# Filling constraints in nonsymmorphic crystals

## Statement

Consider spin-1/2 electrons in a three-dimensional crystal, with interactions and spin–orbit coupling of any strength, under three premises.

1. The Hamiltonian has finite range, conserves the electron number $N$ and is invariant under time reversal $\mathcal T$, with $\mathcal T^2=(-1)^N$.
2. It is invariant under a *Bieberbach group* $\Gamma$, a space group in which no operation other than the identity leaves a point fixed. $\Gamma$ may be a subgroup of the full space group. Its translations form a lattice $\Lambda$ with primitive-cell volume $v$, and its point group, the *holonomy group*, has order $m$. The signs of the spin matrices that accompany its operations can be chosen so that they represent $\Gamma$; this is verified below for the groups of the table.
3. The ground state is a *symmetric short-range-entangled insulator*. This is taken to mean that, on every sufficiently large closed manifold locally indistinguishable from the crystal, the Hamiltonian has a unique, gapped ground state with the electron density of the infinite crystal.

Then the filling $\nu$, the number of electrons per primitive cell of $\Lambda$, obeys

$$\nu\in 2m\,\mathbb Z. \tag{1}$$

| $\Gamma$ | Operations besides translations | $m$ | $\nu$ is a multiple of |
|---|---|---|---|
| $P1$ | none | 1 | 2 |
| $P2_1$ | twofold screw | 2 | 4 |
| $Pc$ | glide | 2 | 4 |
| $P3_1$ | threefold screw | 3 | 6 |
| $P4_1$ | fourfold screw | 4 | 8 |
| $P2_12_12_1$ | three perpendicular twofold screws | 4 | 8 |
| $P6_1$ | sixfold screw | 6 | 12 |

If the cell of $\Lambda$ contains $f$ primitive cells of the crystal, each with $\nu_0$ electrons, (1) applies to $\nu=f\nu_0$. At a filling that violates (1), a Hamiltonian satisfying premises 1 and 2 cannot satisfy premise 3.

The smallest model with a screw is a chain of $n$ sites per period, each carrying one Kramers pair of orbitals. Its $2n$ bands form one connected group. For $n=2$ and $\nu=2$, the chain closed through its screw into a three-site ring has a degenerate ground state at every strength of the on-site repulsion.

## Proof of the general statement

**Large closed manifolds.** Write the operations of $\Gamma$ as $\mathbf r\mapsto R\mathbf r+\boldsymbol\tau_R+\mathbf l$, with $\mathbf l\in\Lambda$. Composition requires $\boldsymbol\tau_{RR'}\equiv\boldsymbol\tau_R+R\boldsymbol\tau_{R'}$ modulo $\Lambda$. Summing over the $m$ values of $R'$, with $\mathbf b=\sum_{R'}\boldsymbol\tau_{R'}$, gives

$$m\boldsymbol\tau_R+(R-1)\mathbf b\equiv0 .$$

Moving the origin to $\mathbf b/m$ adds $(R-1)\mathbf b/m$ to $\boldsymbol\tau_R$, so that afterwards $m\boldsymbol\tau_R\in\Lambda$ for every $R$.

Take a positive integer $K\equiv1 \pmod m$ and multiply the translation part of every operation by $K$. The result $\Gamma_K$ is a dilated copy of $\Gamma$. It is also a subgroup of $\Gamma$, because $K\boldsymbol\tau_R\equiv\boldsymbol\tau_R$. Identifying points related by $\Gamma_K$ produces a closed flat *Bieberbach manifold*. Since no operation fixes a point, the manifold is locally indistinguishable from the crystal over distances proportional to $K$. A fundamental domain of $\Gamma$ has volume $v/m$, so the manifold has volume $K^3v/m$ and, by premise 3, holds

$$N=\frac{\nu K^3}{m} \tag{2}$$

electrons.

**Spin.** Each identification rotates the spin by an SU(2) matrix; a reflection acts as the twofold rotation about its normal. The signs of these matrices must respect the group relations.

The groups $P2_1$, $P3_1$, $P4_1$, $P6_1$ and $Pc$ are generated by one screw or glide and by a two-dimensional lattice of translations that it maps onto itself. Assigning the unit matrix to those translations satisfies the relations for either sign of the remaining matrix. For $P1$ all matrices are taken as unity. The group $P2_12_12_1$ is generated by two screws $X$ and $Y$, with relations $XY^2X^{-1}=Y^{-2}$ and $YX^2Y^{-1}=X^{-2}$. The matrices $-i\sigma_x$ and $-i\sigma_y$, where the $\sigma$ are Pauli matrices, satisfy them because both square to $-1$. The same assignments serve for the copy $\Gamma_K$.

On a spinor, $\mathcal T$ is $i\sigma_y$ times complex conjugation, which commutes with every SU(2) matrix. The Hamiltonian on the manifold is therefore invariant under time reversal.

**Kramers' theorem.** For odd $N$, $\mathcal T^2=-1$ and every level is degenerate. A unique ground state needs even $N$, so by (2) the number $\nu K^3/2m$ is an integer for all large admissible $K$. The admissible values $K$ and $K+m$ are coprime, and so are their cubes. By Bézout's identity an integer combination of these cubes equals 1. Hence $\nu/2m$ is an integer, which is (1).

**The bound is attained.** An orbit of $\Gamma$ has $m$ points per cell. Filling $P$ localized Kramers pairs on each point, with all other orbitals higher in energy and no hopping, gives a symmetric gapped product state with $\nu=2mP$.

## The smallest model

Place sites $j$ on a helix about the $z$ axis, at height $ja/n$ and azimuth $2\pi j/n$, with period $a$ and $n=2,3,4$ or 6. The screw $n_1$ carries each site to the next, so a period cannot hold fewer than $n$ sites. Time reversal requires at least two states per site. With the row spinor $c_j^\dagger=(c_{j\uparrow}^\dagger,c_{j\downarrow}^\dagger)$, the screw $S$ acts as

$$S c_j^\dagger S^{-1}=c_{j+1}^\dagger u,\qquad u=e^{-i\pi\sigma_z/n},\qquad u^n=-1 .$$

The Hamiltonian is

$$H=-\sum_j\left[c_{j+1}^\dagger(t+i\lambda\sigma_z)c_j+\text{h.c.}\right]+U\sum_j\hat n_{j\uparrow}\hat n_{j\downarrow}, \tag{3}$$

with hopping $t>0$, spin–orbit coupling $\lambda>0$, repulsion $U\ge0$ and occupation numbers $\hat n_{j\uparrow},\hat n_{j\downarrow}$. Write

$$t+i\lambda\sigma_z=w\,e^{i\varphi\sigma_z},\qquad w=\sqrt{t^2+\lambda^2},\qquad \tan\varphi=\lambda/t .$$

This matrix commutes with $u$ and with $\mathcal T$, and the interaction is invariant under spin rotations, so $H$ has both symmetries. For $n=2$, $u=-i\sigma_z$ is also the spin matrix of a reflection. Equation (3) then describes a zigzag chain with a glide as well, the spin being quantized normal to the glide plane.

In the co-rotating spinors $d_j^\dagger=c_j^\dagger u^j$ the screw is the plain shift $d_j\to d_{j+1}$, and the hopping matrix becomes $we^{i\theta\sigma_z}$, with $\theta=\varphi+\pi/n$. A wave $e^{ipj}$ with $\sigma_z=s=\pm1$ has screw eigenvalue $e^{-ip}$ and kinetic energy

$$\varepsilon_s(p)=-2w\cos(p-s\theta). \tag{4}$$

The numbers below use the assumed model parameters $t$ = 1 eV and $\lambda$ = 0.2 eV, for which $w$ = 1.020 eV and $\varphi$ = 0.197 rad.

### Bands without interaction

Set $U=0$. Because $u^n=-1$, the Bloch wave number $k$ is related to $p$ by $e^{inp}=-e^{ika}$. The solutions $p=(ka+2\pi r+s\pi)/n$ give the $2n$ bands

$$E_{r,s}(k)=-2w\cos\left(\frac{ka+2\pi r}{n}-s\varphi\right),\qquad r=0,\dots,n-1. \tag{5}$$

Advancing $k$ by $2\pi/a$ turns branch $r$ into branch $r+1$ modulo $n$. The branches of each spin thus join into one cosine, which covers the interval from $-2w$ to $2w$ without a gap. With $\nu$ electrons per period, the occupied fraction of each cosine is $\nu/2n$, and the Fermi energy is

$$E_F=-2w\cos\frac{\pi\nu}{2n}. \tag{6}$$

The chain is a metal for $0<\nu<2n$.

For $n=2$ the four bands are

$$E=\pm2\left(t\cos\frac{ka}{2}+s\lambda\sin\frac{ka}{2}\right).$$

The Kramers pairs lie at $\pm2t$ = ±2 eV for $k=0$ and at $\pm2\lambda$ = ±0.400 eV for $k=\pi/a$. The $s=+1$ branches run from $\pm2t$ to $\pm2\lambda$, and the $s=-1$ branches from $\pm2t$ to $\mp2\lambda$. The pairs therefore exchange partners, and the $s=-1$ branches cross at zero energy where

$$k_*a=2\arctan(t/\lambda),$$

that is, at 0.874 of the distance from the zone centre to the boundary. The crossing states have values of $p$ that differ by $\pi$. Their screw eigenvalues are opposite, so a one-electron perturbation that keeps the screw cannot mix them.

A staggered potential $(-1)^j\Delta$ keeps time reversal and the period but breaks the screw. For each spin the Bloch matrix then has diagonal elements $\pm\Delta$ and an off-diagonal element $-(t-is\lambda)-(t+is\lambda)e^{-ika}$, so that

$$E=\pm\sqrt{\Delta^2+4\left(t\cos\frac{ka}{2}+s\lambda\sin\frac{ka}{2}\right)^2}. \tag{7}$$

An assumed $\Delta$ = 0.1 eV opens a gap $2\Delta$ = 0.200 eV at $\nu=2$, a filling that (1) permits for $m=1$.

The wave number $k$ runs from the zone centre to the boundary in the plot of the $n=2$ bands, drawn for $t$ = 1 eV, $\lambda$ = 0.2 eV and $U=0$. With the screw intact, the Kramers pairs at both ends and the crossing at $k_*$ join the four bands into one connected group. The two $s=-1$ branches of (7), added for $\Delta$ = 0.1 eV, follow the unperturbed ones closely except near $k_*$, where they stay $2\Delta$ apart and split the group in two.

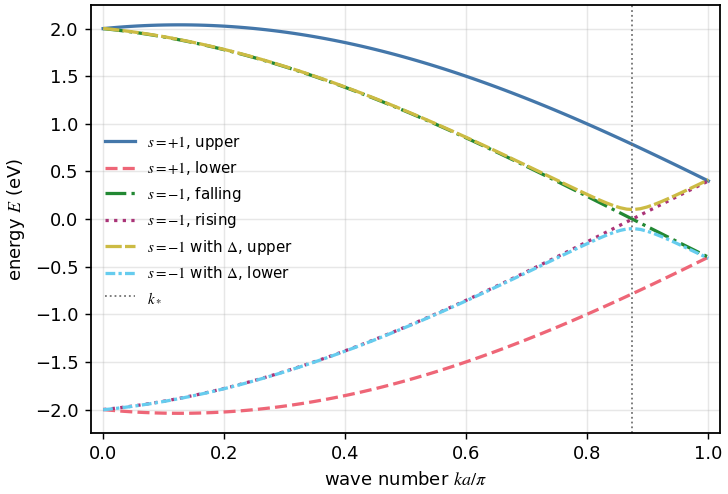

### The chain closed through its screw

Return to $\Delta=0$. The counterpart of the Bieberbach manifold is the ring obtained by identifying states related by $S^M$, that is, by setting $d_{j+M}=d_j$. For $M\equiv1\pmod n$ it contains a fractional number $M/n$ of periods, and (2) becomes

$$N=\frac{\nu M}{n}.$$

Take $n=2$ and $M=3$, the smallest such ring with more than one site. Equation (4) at $p=0,\,2\pi/3,\,4\pi/3$ gives three Kramers pairs, each joining $(p,s)$ to $(-p,-s)$. Their energies are $-\sqrt3\,t-\lambda$, $2\lambda$ and $\sqrt3\,t-\lambda$, or −1.93 eV, 0.400 eV and 1.53 eV.

At $\nu=2$ the ring holds three electrons. For $U=0$, two fill the lowest pair and the third occupies either member of the middle pair. The ground state is a doublet at $-2\sqrt3\,t$ = −3.46 eV.

### Three interacting electrons

For $U>0$ the 20 three-electron states separate by total $\sigma_z$. The two fully polarized states have zero energy, since the three kinetic energies sum to zero and no site is doubly occupied.

The nine states with two up electrons and one down electron consist of a hole of momentum $p$ in the filled up-spin ring and a down electron of momentum $p+Q$. The screw conserves $Q=2\pi\ell/3$, with $\ell=0,1,2$. The kinetic energy is

$$\varepsilon_-(p+Q)-\varepsilon_+(p)=4w\sin\left(p+\frac Q2\right)\sin\left(\theta+\frac Q2\right).$$

For the three values of $p$ it takes the values $0$ and $\pm B_\ell$, where

$$B_\ell=2\sqrt3\,w\left|\sin\left(\theta+\frac{\pi\ell}{3}\right)\right| .$$

Explicitly, $B_0=2\sqrt3\,t$, $B_1=\sqrt3\,|t-\sqrt3\lambda|$ and $B_2=\sqrt3\,(t+\sqrt3\lambda)$.

The interaction costs $U$ unless the down electron sits on the hole. At given $Q$, the state in which it does so is the equal-amplitude sum $|\chi\rangle$ of the three momentum states, normalized to one. Each block is therefore the $3\times3$ matrix

$$H_\ell=\operatorname{diag}(0,B_\ell,-B_\ell)+U\left(1-|\chi\rangle\langle\chi|\right),$$

with characteristic equation

$$E(E-U)^2=B_\ell^2\left(E-\tfrac23U\right). \tag{8}$$

Put $\rho_\ell^2=U^2/9+B_\ell^2/3$. The substitution $E=2U/3-2\rho_\ell\cos\beta$ reduces (8) to $\cos3\beta=(U/3\rho_\ell)^3$, so

$$E_{\ell,\gamma}=\frac{2U}{3}-2\rho_\ell\cos\left[\frac13\arccos\left(\frac{U^3}{27\rho_\ell^3}\right)-\frac{2\pi\gamma}{3}\right],\qquad\gamma=0,1,2. \tag{9}$$

For an assumed $U$ = 4 eV the levels, in eV, are:

| $\ell$ | $B_\ell$ | $E_{\ell,0}$ | $E_{\ell,1}$ | $E_{\ell,2}$ |
|---|---|---|---|---|
| 0 | 3.464 | -1.627 | 2.941 | 6.686 |
| 1 | 1.132 | -0.208 | 3.458 | 4.750 |
| 2 | 2.332 | -0.817 | 3.115 | 5.701 |

The nine states with two down electrons follow from $\theta\to-\theta$. Combined with $\ell\to-\ell$, this leaves $B_\ell$ unchanged, so each level of (9) occurs a second time, for every $U$. With the assumed parameters the ground doublet lies at -1.627 eV, and the next doublet is 0.811 eV above it.

At $\nu=4$ the same ring holds six electrons. They fill every orbital and form a single state, of energy $3U$.

## Comparison with the general statement

For $n=2$ and $\nu=2$, every ring of odd length has $N=M$ odd. Kramers' theorem extends the degeneracy found in (9) to all these rings, so premise 3 fails however large the ring is. For general $n$, requiring even $N$ on the rings of coprime lengths $M$ and $M+n$ gives $\nu\in2n\mathbb Z$. This is (1) with $m=n$.

The allowed fillings are realized by uncoupled copies of the chain at $U=0$, with on-site energies spaced by $W>4w$. Gaps of width $W-4w$ then separate the groups of $2n$ bands. An assumed $W$ = 6 eV gives a gap of 1.92 eV.

| $n$ | First insulating filling | Metallic even fillings below it | $E_F$ at $\nu=2$, from (6), in eV |
|---|---|---|---|
| 2 | 4 | 2 | 0 |
| 3 | 6 | 2, 4 | −1.02 |
| 4 | 8 | 2, 4, 6 | −1.44 |
| 6 | 12 | 2, 4, 6, 8, 10 | −1.77 |

The first insulating fillings equal $2m$ for $P2_1$, $P3_1$, $P4_1$ and $P6_1$. For $P2_12_12_1$, each screw taken alone requires a multiple of 4. The multiple of 8 follows from the whole group, whose fundamental domain is a quarter of the cell.

## A cell with twenty electrons

Take a model crystal of the black-phosphorus kind, assumed to have 4 sites per primitive cell, 5 valence electrons contributed by each site, and the glide group $Pc$ on its primitive lattice. Its filling is $\nu$ = 20, and $m=2$. By (2) its manifolds hold 10$K^3$ electrons, an even number, so a symmetric short-range-entangled insulator is permitted. Five filled copies of the two-site glide chain realize this filling, with the gap $W-4w$ to a sixth.

The neighbouring even fillings 18 and 22 put 9$K^3$ and 11$K^3$ electrons on the manifolds. Both numbers are odd because $K$ is odd. These fillings satisfy the condition set by translations alone, but the glide excludes such an insulator at either of them.

If the model were instead given the group $P2_12_12_1$ on the same lattice, the insulator would be excluded, since 20 is not a multiple of 8. If that group had a cell twice as large, (1) would apply to $f\nu_0$ = 40, a multiple of 8, and the insulator would be permitted.